# Maximum deprotection contrast per logarithmic dose

In the chemically amplified resists treated here, acid made by the exposure removes protecting groups during the post-exposure bake. The five problems below derive how steeply the protected fraction can respond to dose, and apply the result to an acetal resist whose fitted reaction order in acid is 2.

**Conventions and premises**

- $m$ is the number of protecting groups left after the bake divided by the number before it, so $m=1$ at the start of the bake.
- $h$ is the acid concentration divided by the initial concentration of acid generator. Each generator molecule gives at most one acid, so $h\le 1$.
- Acid is proportional to the local dose $E$: $h=cE$, with a constant yield $c$.
- Acid is neither lost nor moved during the bake.
- $\ln E$ is the natural logarithm of $E$ divided by a fixed reference dose. The choice of reference shifts $\ln E$ by a constant and leaves every slope unchanged.
- Contrast means the magnitude $|dm/d\ln E|$, taken at a fixed bake.

## Problem 1: From bake kinetics to the dose curve

Deprotection is first order in protected groups and of order $n>0$ in acid:

$$\frac{dm}{dt}=-k(t)\,h^n m .$$

The rate constant $k(t)$ may vary as the wafer heats up, while $n$ stays constant. Find $m$ after a bake of duration $t_b$ as a function of dose.

### Solution

Since $h$ is constant in time, the variables separate:

$$\int_1^m\frac{dm'}{m'}=-h^n\int_0^{t_b}k(t)\,dt .$$

Define the dimensionless bake strength

$$K=\int_0^{t_b}k(t)\,dt ,$$

which equals $k t_b$ for a constant rate constant. Then $\ln m=-Kh^n$. Inserting $h=cE$ gives

$$m=e^{-aE^n},\qquad a=Kc^n .$$

Rate constant, bake time and acid yield thus enter through the single coefficient $a$.

## Problem 2: The slope in terms of the protected fraction

Express $|dm/d\ln E|$ through $n$ and $m$ alone.

### Solution

Write $u=aE^n$, so that $m=e^{-u}$ and $u=\ln(1/m)$. Because $E^n=e^{n\ln E}$ up to a constant factor,

$$\frac{du}{d\ln E}=nu .$$

The chain rule gives

$$\frac{dm}{d\ln E}=-e^{-u}\,nu=-n\,m\ln\frac1m .$$

The slope is negative, since more dose leaves fewer protecting groups. Its magnitude is

$$\left|\frac{dm}{d\ln E}\right|=n\,m\ln\frac1m .$$

The coefficient $a$ has dropped out: two resists with the same $n$, compared at the same $m$, have the same contrast.

## Problem 3: The maximum

Find the largest contrast, the protected fraction at which it occurs and the dose that produces it.

### Solution

In terms of $u$ the contrast is $g(u)=nue^{-u}$, with derivative

$$g'(u)=n(1-u)e^{-u}.$$

This is positive for $0<u<1$ and negative for $u>1$. The contrast therefore rises up to $u=1$ and falls beyond it, so $u=1$ is the single maximum over all positive doses. There

$$m^*=\frac1e,\qquad \left|\frac{dm}{d\ln E}\right|_{\max}=\frac ne .$$

The condition $aE^n=1$ gives the dose

$$E^*=a^{-1/n}=\frac{1}{c\,K^{1/n}} .$$

## Problem 4: What the bake changes

The height $n/e$ contains neither rate constant nor bake time. Show what a change of $K$ does to the dose curve. Then find what happens to the contrast if the dose is held at the old $E^*$ while $K$ is doubled.

### Solution

Replacing $a$ by $(E^*)^{-n}$ gives

$$m=\exp\!\left[-\left(\frac{E}{E^*}\right)^n\right].$$

Plotted against $\ln E$, this curve has a shape set by $n$. A change of $K$ slides it sideways through

$$\ln E^*=-\ln c-\frac1n\ln K ,$$

so multiplying $K$ by $r$ multiplies $E^*$ by $r^{-1/n}$.

At a fixed dose the contrast does change. With the dose held at the old $E^*$, doubling $K$ takes $u$ from 1 to 2. The contrast goes from $ne^{-1}$ to $2ne^{-2}$, a ratio of $2/e=$ 0.736. The invariance belongs to the maximum over dose, and reaching it again requires the new $E^*$.

The limit $h\le1$ adds a condition. At the maximum $h^*=cE^*=K^{-1/n}$, so the maximum is within reach if $K\ge1$.

## Problem 5: An acetal resist of order 2

An acetal resist has the fitted order $n=2$. For a model of its bake, take an assumed constant rate constant $k=$ 0.5 s⁻¹ and an assumed acid yield $c=$ 0.01 cm²/mJ. The bake lasts 60 s.

1. Find the maximum contrast and its dose.
2. Find the drop in $m$ when the dose is raised from $E^*$ by a factor of 1.05.
3. Find the new $E^*$ for a bake of 90 s.
4. Near a line edge, let the dose have the assumed logarithmic slope $S=|d\ln E/dx|=$ 0.02 nm⁻¹. The developed edge is taken to follow the contour $m=m_d$. Find how far an assumed fluctuation $\delta m=$ 0.03 moves this edge, for $m_d=1/e$ and for the assumed alternatives 0.2 and 0.6.

### Solution

**1. Maximum contrast.** For $n=2$,

$$\left|\frac{dm}{d\ln E}\right|_{\max}=\frac2e ,$$

which is 0.736 per unit of $\ln E$, or 1.69 per decade of dose after multiplication by $\ln 10$. This value follows from the order alone.

The dose depends on the assumed parameters. The bake strength is $K=kt_b=$ 30, and

$$E^*=\frac{1}{c\sqrt{K}}$$

gives 18.3 mJ/cm². The acid fraction there is $h^*=$ 0.183, which satisfies $h\le1$.

**2. Response to a dose change.** Let $f$ be the dose factor. The full dose curve gives a drop of

$$\Delta=e^{-1}-e^{-f^2},$$

which is 0.0358. The maximum slope gives the linear estimate $(2/e)\ln f=$ 0.0359. The quadratic term in $\ln f$ is absent from the expansion of $\Delta$, because the slope is stationary at its maximum.

**3. Longer bake.** With constant $k$, $K$ grows in proportion to bake time, so

$$E^*_{\text{new}}=E^*\sqrt{\frac{t_b}{t_{b,\text{new}}}} .$$

This is 14.9 mJ/cm². The maximum contrast remains $2/e$.

The longer bake moves the contrast peak to a lower dose but leaves its height at $2/e$. The curves show $|dm/d\ln E|$ against dose for bakes of 60 s and 90 s, with $n=2$, $k=$ 0.5 s⁻¹ and $c=$ 0.01 cm²/mJ held fixed.

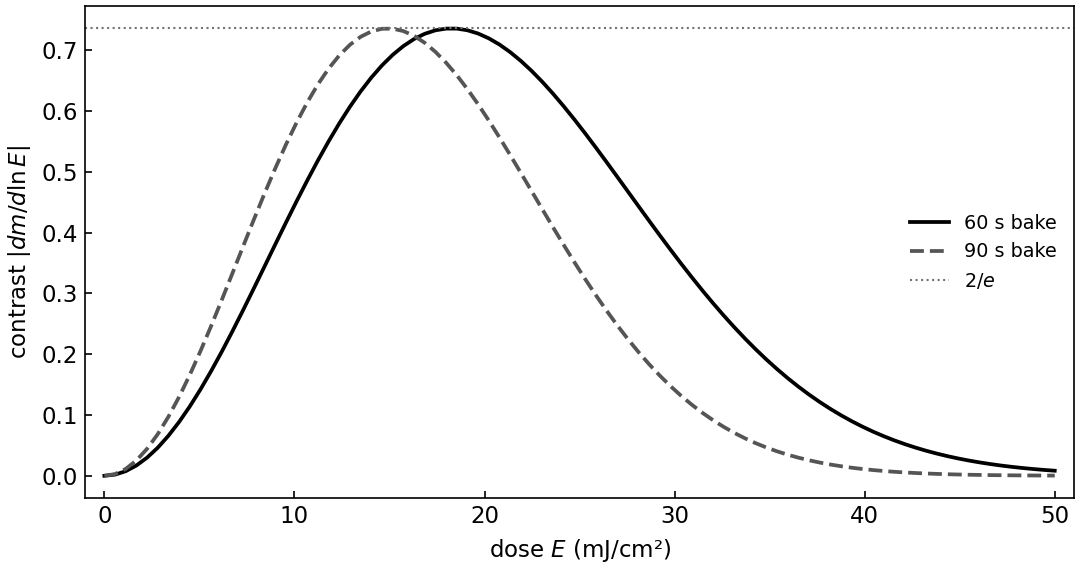

**4. Edge position.** The chain rule turns contrast into a chemical gradient:

$$\left|\frac{dm}{dx}\right|=S\left|\frac{dm}{d\ln E}\right|=2S\,m_d\ln\frac{1}{m_d} .$$

To first order in $\delta m$, the contour moves by

$$\delta x=\frac{\delta m}{2S\,m_d\ln(1/m_d)} .$$

The local dose at the contour follows from $(E/E^*)^2=\ln(1/m_d)$.

| $m_d$ | Local dose (mJ/cm²) | $\lvert dm/d\ln E\rvert$ | $\lvert dm/dx\rvert$ (nm⁻¹) | $\delta x$ (nm) |
|---|---|---|---|---|
| 0.2 | 23.2 | 0.644 | 0.0129 | 2.33 |
| $1/e$ | 18.3 | 0.736 | 0.0147 | 2.04 |
| 0.6 | 13.0 | 0.613 | 0.0123 | 2.45 |

For equal $S$ and $\delta m$, the contour at $m_d=1/e$ moves least, because the contrast peaks there. Its displacement is

$$\delta x_{\min}=\frac{e\,\delta m}{nS},\qquad n=2,$$

half of what a resist of order 1 would show with the same $S$ and $\delta m$.